# Grain widening in a columnar tungsten film

**Problem.** A two-dimensional model of a columnar tungsten film grown from WF₆ starts with nuclei at mean spacing $d_0=$ 10 nm. Height $h$ is measured from the nucleation plane. A grain's tilt $t$ is the magnitude of the slope, lateral over vertical, of its fast-growth axis relative to the film normal. Initial tilts are random and uniform between 0 and an assumed $t_m=$ 1. Find the mean grain width $w$, the mean tilt $\bar t$ of the survivors and the surviving fraction of grains at $h=$ 400 nm.

## Solution, as comments in the margin

**"Tilted grains are overgrown": at what rate?** While the film thickens by $dh$, the tip of a grain moves sideways by $t\,dh$. The model takes the mean width $w$ as the distance to a fatal encounter, so the loss probability per unit height is $t/w$. Let $n(t,h)\,dt$ be the number of grains per unit length with tilt in $dt$. Then

$$\frac{\partial n}{\partial h}=-\frac{t}{w}\,n,\qquad n(t,0)=\frac{1}{d_0t_m},\qquad \frac1w=\int_0^{t_m}n\,dt .$$

Both sides of the rate equation have the unit length⁻². Deposition time does not appear, so no growth rate is needed.

**"Selection sharpens the texture": into what shape?** Define $s(h)=\int_0^h dh'/w(h')$, which is dimensionless. The rate equation gives

$$n=\frac{e^{-st}}{d_0t_m},\qquad \frac{ds}{dh}=\frac1w=\frac{1-e^{-t_ms}}{d_0t_ms}.$$

The tilt distribution becomes an exponential cut off at $t_m$.

**"Hence the square root": where is the integration?** Put $u=t_ms$ and separate the variables:

$$\frac{t_mh}{d_0}=\int_0^u\frac{x\,dx}{1-e^{-x}}=\frac{u^2}{2}+\int_0^u\frac{x\,dx}{e^x-1}.$$

The last integral stays below $\pi^2/6$. For $t_mh/d_0\gg1$ it therefore drops out beside $u^2/2$, and $u\to\sqrt{2t_mh/d_0}$. Since $w=d_0u/(1-e^{-u})\to d_0u$ and $\bar t\to1/s=t_m/u$,

$$\boxed{w=\sqrt{2t_md_0h},\qquad \bar t=\sqrt{\frac{t_md_0}{2h}}}$$

**"Width and tilt are linked": how?** The product is $w\bar t=t_md_0$, independent of height. Differentiation also gives $dw/dh=\bar t$: the grains widen at the mean lateral rate of the survivors.

**Numbers.** Here $t_mh/d_0=$ 40, and

$$w=\sqrt{2(1)(10\ \text{nm})(400\ \text{nm})}=89.4\ \text{nm},$$

$$\bar t=\sqrt{\frac{(1)(10\ \text{nm})}{2(400\ \text{nm})}}=0.112.$$

An axis with this slope leans by 6.4° from the normal. The surviving fraction is $d_0/w=$ 0.112.

**"For thick films": how thick?** Keep the constant $\pi^2/6$ and drop only terms that decay exponentially with $u$:

$$w=\sqrt{2t_md_0h-\frac{\pi^2}{3}d_0^2}=87.6\ \text{nm}.$$

The boxed width is larger by 2.1 %. The correction to $w^2$ is thus a fixed offset, while the leading term grows with $h$.

The full width leaves the initial spacing $d_0$ and merges into the boxed square root as the film thickens, whereas the boxed law falls below $d_0$ close to the nucleation plane. Both widths are plotted against height on logarithmic axes for $d_0=$ 10 nm and $t_m=$ 1, the full one from the integral for $u$ without approximation.

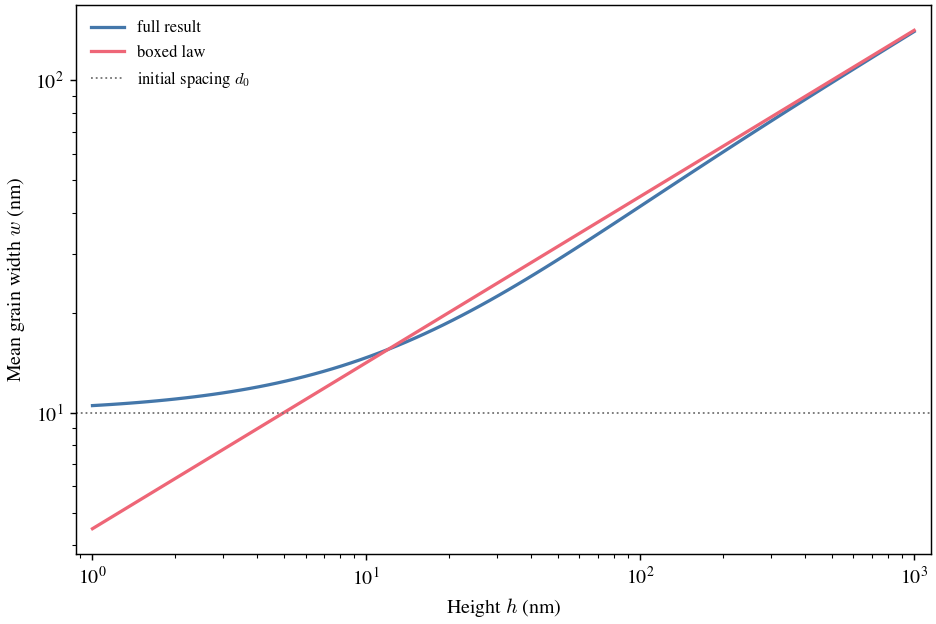

**Answer.** In this model the mean width is 89 nm, the mean tilt is 0.11, and a fraction 0.11 of the initial grains survives. Within the boxed law, doubling the width requires four times the thickness, which also halves the mean tilt.